HEAT RELEASE FROM SELF-IMPLANTED AMORPHOUS SILICON: SOLUTION KEY

PROBLEM

Self-implantation has made identical amorphous layers in silicon wafers. Each layer is heated once, held at a constant temperature T for a time t, and the heat released by the recovery of its damage is read. The readings below were made up for this exercise and are rounded to hundredths of a meV. H is the heat released from the start of the hold, in meV per atom of the amorphous layer, counted positive when the layer gives it off.

T (K) | t (s) | H (meV per atom)
500 | 100 | 12.48
500 | 1000 | 14.49
500 | 10000 | 16.64
600 | 100 | 18.88
600 | 1000 | 21.46
600 | 10000 | 23.97

Each reading has an independent error of mean zero and standard deviation σ = 0.05 meV per atom, rounding included. Temperatures and times are taken as free of error.

The model rests on these premises.

1. At t = 0 the number of defects per atom with activation energy between E and E + dE is p dE for E ≥ E₀, with constant p, and zero for E < E₀.
2. Every defect disappears by a first-order process with rate ν exp(−E/k_BT), and ν is common to all defects.
3. Every disappearance releases the same heat h.
4. The layer reaches T at t = 0, and the reading contains the heat of these processes and no other heat. In particular, the layer doesn't crystallise.

(a) Derive H(T, t). [7 marks]
(b) Infer q = hp, ν and E₀ by least squares. [6 marks]
(c) Derive the standard errors of the three parameters and the correlation of the errors of ln ν and E₀. [6 marks]
(d) Test the fit and the approximations made in it. [5 marks]
(e) Predict the heat released in 3600 s at 550 K, with its standard error. [4 marks]
(f) Find how a wrong heat scale, a constant heat offset and a wrong time scale change the parameters. [3 marks]

Conventions: ln is the natural logarithm, k_B is Boltzmann's constant, and γ = 0.5772 is Euler's constant. The exponential integral is E₁(x) = ∫ from x to ∞ of (e^(−u)/u) du. Since H is an energy per atom and E is an energy, q is a pure number per atom: the heat released per unit width of emptied activation energy.

SOLUTION

(a) The recovery law

By premise 2, the population density at energy E after time t is

n(E, t) = p exp[−νt exp(−E/k_BT)].

The number of defects removed per atom is the integral of p − n, and each removal releases h. Hence

H = q ∫ from E₀ to ∞ of {1 − exp[−νt exp(−E/k_BT)]} dE.

Substitute u = νt exp(−E/k_BT), so that dE = −k_BT du/u. The lower limit E₀ becomes x = νt exp(−E₀/k_BT), and the upper limit becomes 0:

H = q k_BT ∫ from 0 to x of [(1 − e^(−u))/u] du.

Integrate by parts, with ln u as the integral of 1/u. The boundary term at u = 0 vanishes because (1 − e^(−u)) ln u tends to zero there. This leaves

(1 − e^(−x)) ln x − ∫ from 0 to x of e^(−u) ln u du.

The integral of e^(−u) ln u from 0 to ∞ is −γ. The remaining part, from x to ∞, is e^(−x) ln x + E₁(x), again by parts. Adding the pieces gives

∫ from 0 to x of [(1 − e^(−u))/u] du = ln x + γ + E₁(x).

With ln x = ln(νt) − E₀/k_BT the heat is therefore

H = q {k_BT [ln(νt) + γ + E₁(x)] − E₀}.   (1)

For u > x the factor 1/u is smaller than 1/x, so E₁(x) < e^(−x)/x. When x is large this term drops out and

H = q [E*(T, t) − E₀],  E*(T, t) = k_BT [ln(νt) + γ].   (2)

The heat equals that of a spectrum emptied completely between E₀ and E* and left full above E*. At fixed T it is linear in ln t with slope q k_BT.

For a spectrum that begins at E₀ = 0, x equals νt. Division of (1) by h then gives the number removed as p k_BT [ln(νt) + γ + E₁(νt)]. Its slope in ln t is p k_BT (1 − e^(−νt)), which tends to p k_BT for νt ≫ 1.

The constants h and p enter H through their product alone. The heats therefore determine q, and a separate value of h would be needed to obtain p = q/h.

(b) The parameters

Label the temperatures T₁ = 500 K and T₂ = 600 K, and the times t₁ = 100 s, t₂ = 1000 s and t₃ = 10000 s. The times are equally spaced in the logarithm, with ℓ = ln(t₃/t₂) = ln(t₂/t₁) = 2.303. Define

S = q [ln(νt₂) + γ],  C = qE₀.

Equation (2) then reads

H = q k_BT ln(t/t₂) + k_BT S − C.   (3)

This is linear in q, S and C. At a single temperature the last two terms form one constant, so one isotherm gives q but can't separate ν from E₀. Two temperatures separate them.

Write A_j = k_BT_j S − C for the constant at temperature T_j. Since T₁ ≠ T₂, the pair (A₁, A₂) is equivalent to the pair (S, C). The sum of squares to be minimised is

Q = Σ_j Σ_i [H_ji − A_j − q k_BT_j ln(t_i/t₂)]².

The three values of ln(t_i/t₂) are −ℓ, 0 and ℓ, with sum zero and sum of squares 2ℓ². Setting ∂Q/∂A_j = 0 makes A_j equal to the mean M_j of the three readings at T_j. Setting ∂Q/∂q = 0 gives

q = (T₁D₁ + T₂D₂) / [2ℓk_B(T₁² + T₂²)],  D_j = H_j3 − H_j1.   (4)

Solving A_j = M_j for S and C gives

S = (M₂ − M₁) / [k_B(T₂ − T₁)],   (5)
C = (T₁M₂ − T₂M₁) / (T₂ − T₁).   (6)

The readings give

M₁ = 14.54 meV,  M₂ = 21.44 meV,
D₁ = 4.16 meV,  D₂ = 5.09 meV,

and from these

q = 0.02121,
S = 0.8007,
C = 19.96 meV.

The ratio G = S/q = ln(νt₂) + γ is 37.75. Hence

ν = exp(G − γ)/t₂ = 1.40 × 10¹³ s⁻¹,
E₀ = C/q = 0.941 eV.

In words, each eV of activation energy that is emptied releases 21.2 meV of heat per atom.

(c) How the errors carry through

The readings are independent. A difference D_j therefore has variance 2σ², and a mean M_j has variance σ²/3. The covariance of M_j and D_j is (σ² − σ²)/3 = 0. So q, which depends on the differences, is uncorrelated with S and C, which depend on the means. Equations (4) to (6) give

var q = σ² / [2ℓ²k_B²(T₁² + T₂²)],
var S = 2σ² / [3k_B²(T₂ − T₁)²],
var C = σ²(T₁² + T₂²) / [3(T₂ − T₁)²],
cov(S, C) = σ²(T₁ + T₂) / [3k_B(T₂ − T₁)²].

To first order in the errors, δG = (δS − G δq)/q and δE₀ = (δC − E₀ δq)/q. Since t₂ and γ are fixed, δ ln ν = δG. Therefore

var(ln ν) = (var S + G² var q)/q²,
var E₀ = (var C + E₀² var q)/q²,
cov(ln ν, E₀) = [cov(S, C) + G E₀ var q]/q².

The standard errors are

q: 2.3 × 10⁻⁴, or 1.1 percent of q,
ln ν: 0.46,
E₀: 15 meV.

An error of one standard deviation in ln ν multiplies or divides ν by 1.59. The corresponding interval runs from 8.8 × 10¹² s⁻¹ to 2.2 × 10¹³ s⁻¹.

The error of ln ν has two sources. The means contribute 0.22 through S, and the slopes contribute 0.41 through q. Since G = S/q, these contributions are G times the relative errors of S and of q. The second is larger because the relative error of q is larger than that of S. By the formula for var q, doubling ℓ with t₂ held fixed halves the contribution of the slopes. At the same fitted values this would reduce the standard error of ln ν to 0.30.

The correlation coefficient of the errors of ln ν and E₀ is 0.95. It is positive: a fit that puts ν too high tends to put E₀ too high as well.

(d) Tests of the fit

The fitted heats follow from (3), with M_j as the value at t₂.

T (K) | t (s) | fitted H (meV) | reading minus fit (meV)
500 | 100 | 12.433 | 0.047
500 | 1000 | 14.537 | -0.047
500 | 10000 | 16.641 | -0.001
600 | 100 | 18.912 | -0.032
600 | 1000 | 21.437 | 0.023
600 | 10000 | 23.962 | 0.008

Scatter. Six readings and three fitted parameters leave three degrees of freedom. For a correct linear model with independent errors of equal variance, the expected value of Q/σ² is 3. The readings give 2.42, which is below this expectation, so the scatter gives no ground for rejecting the law.

Slope and temperature. By (2) the ratio D₂/D₁ should equal T₂/T₁ = 1.20. The readings give 1.224. First-order propagation gives the standard error of this ratio as

(D₂/D₁) σ √(2/D₁² + 2/D₂²) = 0.027.

The deviation is smaller than one standard error. The readings agree with a slope proportional to T.

Does a single set of q, ν and E₀ describe both isotherms? The plot shows the readings at 500 K and 600 K against time on a logarithmic axis, together with equation (2) for the fitted parameters. The readings lie close to the two straight lines, and the line for the higher temperature is the steeper one.

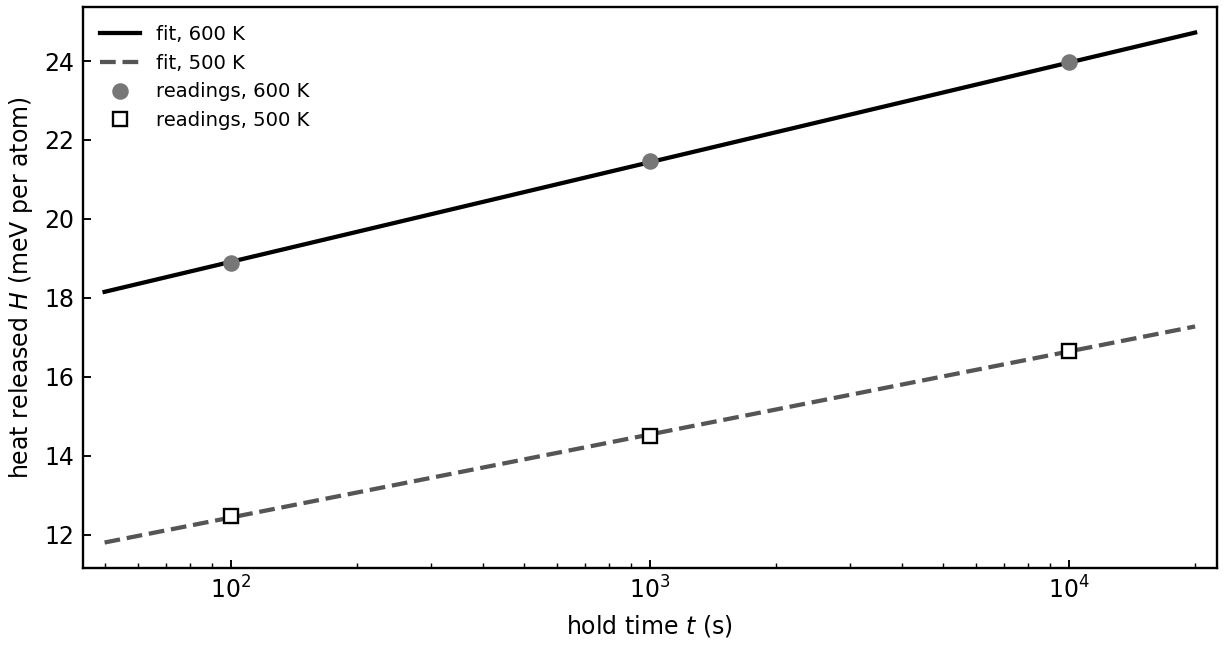

Lower edge. Equation (2) omits E₁(x). The argument x = νt exp(−E₀/k_BT) grows with both t and T, so its smallest value belongs to T₁ and t₁. With the fitted parameters this value is 4.6 × 10⁵, which exceeds 1000. In every reading the omitted heat is therefore below q k_BT e^(−1000), and the use of (2) is consistent with the parameters it has given.

Upper edge. Premise 1 sets no upper limit to the spectrum. If the spectrum ends at E_m instead, the heat is lower by

q k_BT ∫ from 0 to x_m of [(1 − e^(−u))/u] du,  x_m = νt exp(−E_m/k_BT).

Since 1 − e^(−u) < u for u > 0, this deficit is smaller than q k_BT x_m. The bound grows with t and T and is largest at T₂ and t₃. It stays at or below σ in all six readings if

E_m ≥ k_BT₂ ln(νt₃ q k_BT₂/σ) = 2.20 eV.

A flat spectrum from E₀ to this energy is thus sufficient for the deficit in each reading to be smaller than σ.

(e) Prediction

Let T_p = 550 K and t_p = 3600 s. Elimination of S and C from (3) by means of M₁ and M₂ gives

H_p = q k_BT_p ln(t_p/t₂) + w₁M₁ + w₂M₂,
w₂ = (T_p − T₁)/(T₂ − T₁),  w₁ = 1 − w₂.

The result is H_p = 19.27 meV per atom. Since q, M₁ and M₂ are uncorrelated,

var H_p = [k_BT_p ln(t_p/t₂)]² var q + (σ²/3)(w₁² + w₂²),

and the standard error of the predicted heat is 0.025 meV.

A solution that inserts q, ln ν and E₀ into (2) and treats their errors as independent obtains

√{(H_p σ_q/q)² + (q k_BT_p σ_lnν)² + (q σ_E₀)²} = 0.60 meV,

where σ_q, σ_lnν and σ_E₀ are the standard errors from (c). This is more than ten times the correct value. The covariances cancel most of the separate contributions, so they have to be kept whenever the three parameters are used together. No marks are given for the uncorrelated estimate.

(f) Systematic errors

Heat scale. If all readings are multiplied by a common factor, then q, S and C are multiplied by it too. The ratios G = S/q and E₀ = C/q don't change, so ν and E₀ are unaffected. The heat calibration enters q alone.

Heat offset. If a constant b is added to all readings, the differences D_j and M₂ − M₁ stay the same, and so do q, S and ν. By (6), C changes by −b, and E₀ changes by −b/q. An offset as large as σ lowers E₀ by 2.36 meV.

Time scale. If all recorded times are too large by a factor f, then ℓ, q, S and C don't change. The fit fixes the product νt₂, so the inferred ν is too small by the factor f, and E₀ is unaffected.

FINAL ANSWER

q = 0.0212 ± 2.3 × 10⁻⁴
ln(ν · 1 s) = 30.3 ± 0.5, with central value ν = 1.4 × 10¹³ s⁻¹
E₀ = 0.941 ± 0.015 eV

These values describe the model layer of this exercise under premises 1 to 4.